\subsection*{Texture crossover in a strained cubic ZrO$_2$ film}

\textbf{Lecturer:} Your attempt is wrong, and we will mark it so before reading it. First, the model. An ALD film of cubic ZrO$_2$ has thickness $h$ and is either (001)- or (111)-oriented. A rigid electrode imposes the same equal biaxial strain $e$ on both, measured from each orientation's stress-free state. The top face is free of traction. Let $\Gamma_i$ be the surface-plus-interface energy per area at that strain, independent of $h$, and $M_i$ the biaxial modulus, so that $\sigma_i=M_ie$. Define
\begin{equation}
G=\Gamma_{111}-\Gamma_{001}>0,\qquad \Delta M=M_{001}-M_{111}>0 .
\end{equation}
With $F_i$ the total energy per area, $\Delta F=F_{001}-F_{111}$ is negative when (001) is favoured.

\textbf{Student:} And the numbers?

\textbf{Lecturer:} The strain is 1\,\%. We assume $G=0.2$\,J/m$^2$, $M_{001}=450$\,GPa, $M_{111}=250$\,GPa and a constant growth per cycle of 0.08\,nm. After 250 cycles the film is 20\,nm thick. Now read out your attempt.

\subsection*{The wrong attempt}

\textbf{Student:} The stored elastic energy per volume is $\sigma^2/M$. I gave both orientations the same stress, $\sigma=M_{111}e=2.50$\,GPa:
\begin{equation}
\Delta F_{\text{wrong}}=-G+h\sigma^2\left(\frac{1}{M_{001}}-\frac{1}{M_{111}}\right)
=-G-\frac{h\sigma^2\,\Delta M}{M_{001}M_{111}} .
\end{equation}
Both terms are negative. So (001) wins at every thickness, and there is no crossover.

\subsection*{The symptom}

\textbf{Lecturer:} What strain does your (001) film have?

\textbf{Student:} $\sigma/M_{001}$, which is 0.556\,\%.

\textbf{Lecturer:} The electrode imposes 1\,\%. Your film has let go of its electrode.

\textbf{Student:} But doesn't force balance make the stresses equal?

\textbf{Lecturer:} Not here. The two orientations are alternative films on the same electrode, not two links of one chain pulled by the same force. Each carries its own stress, $M_{001}e$ or $M_{111}e$. The faulty line is the one that puts a common $\sigma$ into $\sigma^2/M$. The expression $\sigma_i^2/M_i$ is sound if each orientation keeps its own $\sigma_i$; it then equals $M_ie^2$.

\subsection*{The mended derivation}

\textbf{Student:} Then let me start from the work. Two in-plane directions contribute equally, and the free face contributes nothing because its normal stress is zero:
\begin{equation}
w_i=\int_0^e 2M_i e'\,\mathrm{d}e'=M_ie^2 .
\end{equation}

\textbf{Lecturer:} Good. The strain is the same for both orientations and the electrode is rigid, so no external work enters the comparison. Add the surface and interface terms.

\textbf{Student:} $F_i=\Gamma_i+hM_ie^2$, and therefore
\begin{equation}
\Delta F=-G+h\,\Delta M\,e^2 .
\end{equation}
This is negative for
\begin{equation}
h<h_c=\frac{G}{\Delta M\,e^2} .
\end{equation}
The stiffer orientation now pays more elastic energy, and the cost grows with thickness.

\textbf{Lecturer:} In the model, $h_c=10$\,nm, reached after 125 cycles. Below it (001) has the lower energy; above it (111) does.

\textbf{Student:} I still object. Suppose a constant load really did fix the stress. Wouldn't my formula be right then?

\textbf{Lecturer:} No, because the load does work as the film stretches. Its potential energy per film volume is $-2\sigma e_i$, with $e_i=\sigma/M_i$. The quantity to compare is
\begin{equation}
w_i-2\sigma e_i=\frac{\sigma^2}{M_i}-\frac{2\sigma^2}{M_i}=-\frac{\sigma^2}{M_i} .
\end{equation}
This is lower for the smaller modulus. Even at equal stress, the elastic term favours the compliant orientation. Your formula left out the load.

\subsection*{The size of the error}

\textbf{Student:} How far off was I at 250 cycles?

\textbf{Lecturer:} Put $\sigma=M_{111}e$ into your result and subtract the correct one:
\begin{equation}
\Delta F_{\text{wrong}}-\Delta F=-h\,\Delta M\,e^2\left(1+\frac{M_{111}}{M_{001}}\right) .
\end{equation}
At 20\,nm the model gives:
\begin{center}
\begin{tabular}{lr}
Quantity & Value (J/m$^2$)\\ \hline
$\Delta F_{\text{wrong}}$ & $-0.422$\\
$\Delta F$ & $0.200$\\
Error & $-0.622$
\end{tabular}
\end{center}

\textbf{Student:} So the sign flips. I chose (001), but at this thickness (111) has the lower energy.

\textbf{Lecturer:} Yes. The magnitude of the error is 3.11 times $G$, and your answer lost the crossover at 10\,nm altogether.

The energy difference per area $\Delta F$ is plotted against the film thickness $h$, from the mended derivation and from the wrong attempt, with the strain held at 1\,\%, $G=0.2$\,J/m$^2$, $M_{001}=450$\,GPa and $M_{111}=250$\,GPa. Both lines start at $-G$, but the correct one rises through zero at $h_c$, while the wrong one falls and never crosses it.

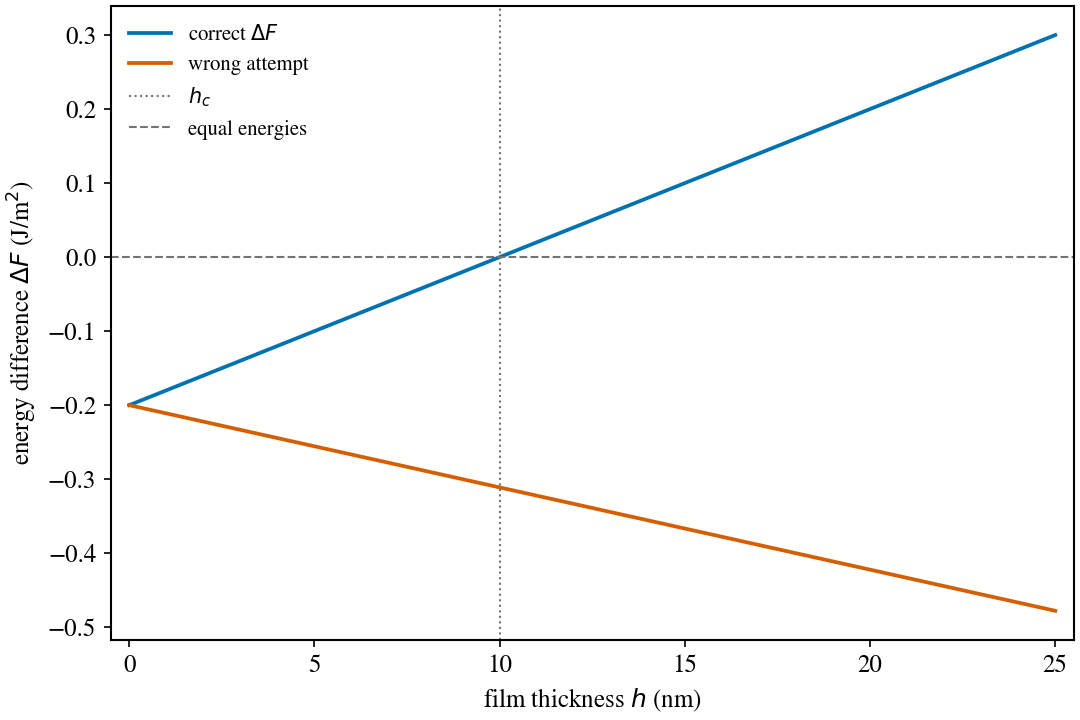

